\section{Isothermal-cut and adiabatic-cut bounds on package resistance}

\subsection{Premises and the source-weighted resistance}

A package occupies a bounded connected region $\Omega$ with Lipschitz boundary and outward unit normal $\mathbf n$. Its steady temperature rise above a single ambient temperature is $\theta$. The conductivity $k(\mathbf x)$ may jump between materials, lies between two positive constants and does not depend on temperature. Heat enters at fixed non-negative densities: $q$ per volume in $\Omega$, and $s$ per area on a boundary part $\Gamma_s$; both are square-integrable. A separate boundary part $\Gamma_c$ of positive area is cooled with a coefficient $h(\mathbf x)$, which also lies between two positive constants and does not depend on temperature. The remaining boundary is insulated. Temperature and normal heat flux are continuous across material interfaces. Thus
\begin{equation}
-\nabla\cdot(k\nabla\theta)=q \ \text{in }\Omega,\qquad
k\,\partial_n\theta=s \ \text{on }\Gamma_s,\qquad
-k\,\partial_n\theta=h\theta \ \text{on }\Gamma_c .
\label{eq:strong}
\end{equation}

Define, for functions $v,w$ with square-integrable gradients,
\begin{equation}
a(v,w)=\int_\Omega k\nabla v\cdot\nabla w\,dV+\int_{\Gamma_c}h\,v\,w\,dA,\qquad
\ell(v)=\int_\Omega q\,v\,dV+\int_{\Gamma_s}s\,v\,dA .
\end{equation}
The total power is $P=\ell(1)>0$. The source-weighted mean temperature rise is $\ell(\theta)/P$, and the junction-to-ambient resistance based on it is
\begin{equation}
R=\frac{\ell(\theta)}{P^2}.
\label{eq:R}
\end{equation}

Multiplying the first equation of \eqref{eq:strong} by $w$, integrating by parts and inserting the boundary conditions gives the weak form
\begin{equation}
a(\theta,w)=\ell(w)\qquad\text{for all } w\in V=H^1(\Omega).
\label{eq:weak}
\end{equation}
Since $\Omega$ is connected and $\Gamma_c$ has positive area, $a$ is coercive on $V$ by the Friedrichs inequality. The Lax--Milgram theorem then gives one and only one solution.

\subsection{The two modified packages}

\textbf{Isothermal cuts.} Insert finitely many disjoint, perfectly conducting surfaces $\Sigma_i$ of zero thickness, each at a floating temperature. The admissible functions form the closed subspace
\begin{equation}
V_{\rm iso}=\{v\in V:\ v \text{ is constant on each }\Sigma_i\}.
\end{equation}
Let $\theta_{\rm iso}\in V_{\rm iso}$ satisfy $a(\theta_{\rm iso},w)=\ell(w)$ for all $w\in V_{\rm iso}$; Lax--Milgram applies again. Away from the surfaces, integration by parts returns \eqref{eq:strong}. What remains is $\sum_i w_iQ_i=0$, where $w_i$ is the value of $w$ on $\Sigma_i$ and $Q_i$ is the net heat received by $\Sigma_i$, including any source or cooling on it. The $w_i$ are arbitrary, so every $Q_i=0$. This is the heat balance of a floating perfect conductor.

\textbf{Adiabatic cuts.} Insert insulating surfaces that divide $\Omega$ into finitely many Lipschitz pieces and meet $\Gamma_s$ and $\Gamma_c$ in sets of zero area. Temperature may now jump across a cut. The admissible space $V_{\rm ad}$ consists of functions that are $H^1$ in each piece, and the volume integral in $a$ is taken piece by piece. Assume that each piece containing a source also contains a part of $\Gamma_c$ of positive area. The equation $a(\theta_{\rm ad},w)=\ell(w)$ for all $w\in V_{\rm ad}$ then has a solution: Lax--Milgram supplies it in pieces with sources, and $\theta_{\rm ad}=0$ serves in the others. Since $w$ is free on each side of a cut, integration by parts gives zero normal flux on both sides, as insulation requires.

The resistances $R_{\rm iso}$ and $R_{\rm ad}$ follow from \eqref{eq:R} with $\theta_{\rm iso}$ and $\theta_{\rm ad}$ and with the same $q$ and $s$.

\subsection{Proof of the bounds}

Let $W$ be any of the three spaces and $\theta_W$ its solution. For $v\in W$ put
\begin{equation}
F(v)=2\ell(v)-a(v,v).
\end{equation}
By symmetry of $a$, and by the weak equation used with $w=v$ and with $w=\theta_W$,
\begin{align}
a(v-\theta_W,v-\theta_W)&=a(v,v)-2a(\theta_W,v)+a(\theta_W,\theta_W)\nonumber\\
&=a(v,v)-2\ell(v)+\ell(\theta_W).
\end{align}
Therefore
\begin{equation}
F(v)=\ell(\theta_W)-a(v-\theta_W,v-\theta_W)\le \ell(\theta_W),
\label{eq:max}
\end{equation}
with equality at $v=\theta_W$. Hence $P^2R_W=\max_{v\in W}F(v)$.

A function in $V_{\rm iso}$ belongs to $V$, and a function in $V$ belongs to $V_{\rm ad}$, where it has no jump. On the smaller space of each pair the functional $F$ is the same. A maximum cannot decrease when the set of admissible functions grows, so
\begin{equation}
\boxed{\,R_{\rm iso}\le R\le R_{\rm ad}\,}
\label{eq:bounds}
\end{equation}

\subsection{An explicit estimate for many adiabatic cuts}

The cut package need not be solved if a suitable heat flux is known. Let $\mathbf J$ be a square-integrable flux with $\nabla\cdot\mathbf J=q$, with $\mathbf J\cdot\mathbf n=-s$ on $\Gamma_s$, with square-integrable $J_n=\mathbf J\cdot\mathbf n$ on $\Gamma_c$, and with zero normal component on the insulated boundary and on both sides of every cut. Integration by parts gives, for $v\in V_{\rm ad}$,
\begin{equation}
\ell(v)=-\int_\Omega\mathbf J\cdot\nabla v\,dV+\int_{\Gamma_c}J_n v\,dA .
\end{equation}
Insert this into $F$ and complete the squares:
\begin{align}
F(v)={}&\int_\Omega\frac{|\mathbf J|^2-|\mathbf J+k\nabla v|^2}{k}\,dV
+\int_{\Gamma_c}\frac{J_n^2-(J_n-hv)^2}{h}\,dA\nonumber\\
\le{}&\int_\Omega\frac{|\mathbf J|^2}{k}\,dV+\int_{\Gamma_c}\frac{J_n^2}{h}\,dA .
\end{align}
Setting $v=\theta_{\rm ad}$ and using \eqref{eq:bounds},
\begin{equation}
R\le R_{\rm ad}\le \frac{1}{P^2}\left[\int_\Omega\frac{|\mathbf J|^2}{k}\,dV+\int_{\Gamma_c}\frac{J_n^2}{h}\,dA\right].
\label{eq:flux}
\end{equation}

\subsection{Bare die, grease and heat sink}

Consider a model package with a circular die of radius $a$ and thickness $t_d$, a grease layer of the same radius and thickness $t_g$, and a coaxial heat-sink base of radius $b>a$ and thickness $t_b$. Their conductivities are $k_d,k_g,k_b$. Power $P$ enters uniformly over the die face remote from the grease. The base face remote from the die is cooled with uniform $h$, which represents the fins and the air; all other outer faces are insulated.

\textbf{Lower bound.} Make the heated die face, the die--grease interface, the entire upper face of the base and the cooled face isothermal. Take $\theta_{\rm iso}$ linear across each layer, with downward flux $P/A$, where $A$ is the layer area, and equal to $P/(h\pi b^2)$ on the cooled face. For $w\in V_{\rm iso}$ with values $w_0,w_1,w_2,w_3$ on the four surfaces, from the heated to the cooled one,
\begin{equation}
a(\theta_{\rm iso},w)=P\left[(w_0-w_1)+(w_1-w_2)+(w_2-w_3)+w_3\right]=Pw_0=\ell(w).
\end{equation}
So this is the required solution, and its value on the heated face gives
\begin{equation}
R_{\rm iso}=\frac{t_d}{k_d\pi a^2}+\frac{t_g}{k_g\pi a^2}+\frac{t_b}{k_b\pi b^2}+\frac{1}{h\pi b^2}.
\label{eq:low}
\end{equation}

\textbf{Upper bound.} Place any finite number of coaxial insulating cylinders in the die and grease, and continue them through the base as cones. With depth $z$ measured from the upper face of the base, the outermost cone is
\begin{equation}
\rho(z)=a+cz,\qquad c=\frac{b-a}{t_b},
\end{equation}
and every other cone keeps $r/\rho(z)$ constant. In the die and grease take the uniform downward flux $P/(\pi a^2)$. In the base take, for $r<\rho$,
\begin{equation}
J_z=\frac{P}{\pi\rho^2},\qquad J_r=\frac{c\,r}{\rho}J_z,
\end{equation}
and zero flux for $r>\rho$. This flux is tangent to all cuts and continuous in its normal component at the interfaces. It is free of divergence, since
\begin{equation}
\frac1r\frac{\partial(rJ_r)}{\partial r}+\frac{\partial J_z}{\partial z}
=\frac{2cP}{\pi\rho^3}-\frac{2cP}{\pi\rho^3}=0 .
\end{equation}
The base integral in \eqref{eq:flux}, divided by $P^2$, is
\begin{align}
\frac{1}{k_b}\int_0^{t_b}\!\!\int_0^{\rho}\frac{1}{\pi^2\rho^4}\left(1+\frac{c^2r^2}{\rho^2}\right)2\pi r\,dr\,dz
&=\frac{1+c^2/2}{\pi k_b}\int_0^{t_b}\frac{dz}{(a+cz)^2}\nonumber\\
&=\frac{t_b}{\pi k_b ab}\left(1+\frac{c^2}{2}\right).
\end{align}
On the cooled face $J_n=P/(\pi b^2)$. Adding the die, grease and cooling terms gives $R\le R_{\rm ad}\le U$ with
\begin{equation}
U=\frac{t_d}{k_d\pi a^2}+\frac{t_g}{k_g\pi a^2}
+\frac{t_b}{\pi k_b ab}\left[1+\frac{(b-a)^2}{2t_b^2}\right]+\frac{1}{h\pi b^2}.
\label{eq:up}
\end{equation}
The die, grease and cooling terms cancel in the difference, so the base alone sets the width of the bracket:
\begin{equation}
U-R_{\rm iso}=\frac{b-a}{\pi k_b ab}\left(\frac{t_b}{b}+\frac{b-a}{2t_b}\right).
\end{equation}

\subsection{Numerical illustration}

Let $a=8$ mm, $b=20$ mm, $t_d=0.7$ mm, $t_g=0.05$ mm, $t_b=5$ mm and $P=50$ W. The model uses assumed conductivities $k_d=120$, $k_g=3$ and, for the aluminium base, $k_b=200$ W/(m\,K), and an assumed cooling coefficient $h=2000$ W/(m$^2$\,K). The terms in K/W are:
\begin{center}
\begin{tabular}{lcc}
Part & Isothermal cuts & Conical cuts\\ \hline
Die & $0.0290$ & $0.0290$\\
Grease & $0.0829$ & $0.0829$\\
Base & $0.0199$ & $0.193$\\
Cooling & $0.398$ & $0.398$\\ \hline
Total & $0.530$ & $0.703$
\end{tabular}
\end{center}
Equations \eqref{eq:low} and \eqref{eq:up} therefore give
\begin{equation}
0.530\ \text{K/W}\le R\le 0.703\ \text{K/W}.
\end{equation}
The source-weighted mean rise of the die face above ambient lies between $26.5$ K and $35.1$ K.

The choice of cut matters. A single insulating cylinder of radius $a$ through the base leaves a uniform column below the die, cooled over the area $\pi a^2$. Its resistance,
\begin{equation}
R_{\rm cyl}=\frac{1}{\pi a^2}\left(\frac{t_d}{k_d}+\frac{t_g}{k_g}+\frac{t_b}{k_b}+\frac1h\right)=2.72\ \text{K/W},
\end{equation}
is also an upper bound by \eqref{eq:bounds}, but it is larger than $U$ for these parameters. The conical cuts give the tighter bracket because they let the heat reach the entire cooled face.

Does the cone estimate remain the better upper bound when the cooling is stronger? The figure shows $R_{\rm iso}$, $U$ and $R_{\rm cyl}$ against $h$, with the dimensions and conductivities held at the values above. The two upper bounds cross at $h=6.1 \times 10^{4}$ W/(m$^2$\,K): below this value the cones give the tighter bracket, and above it the single cylinder does.

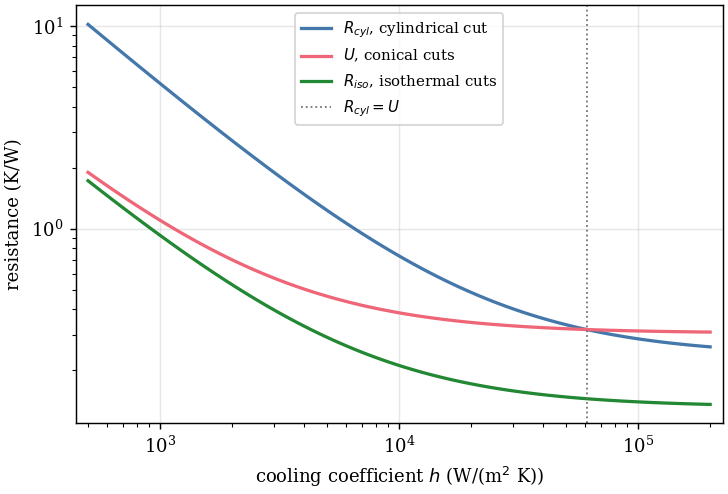

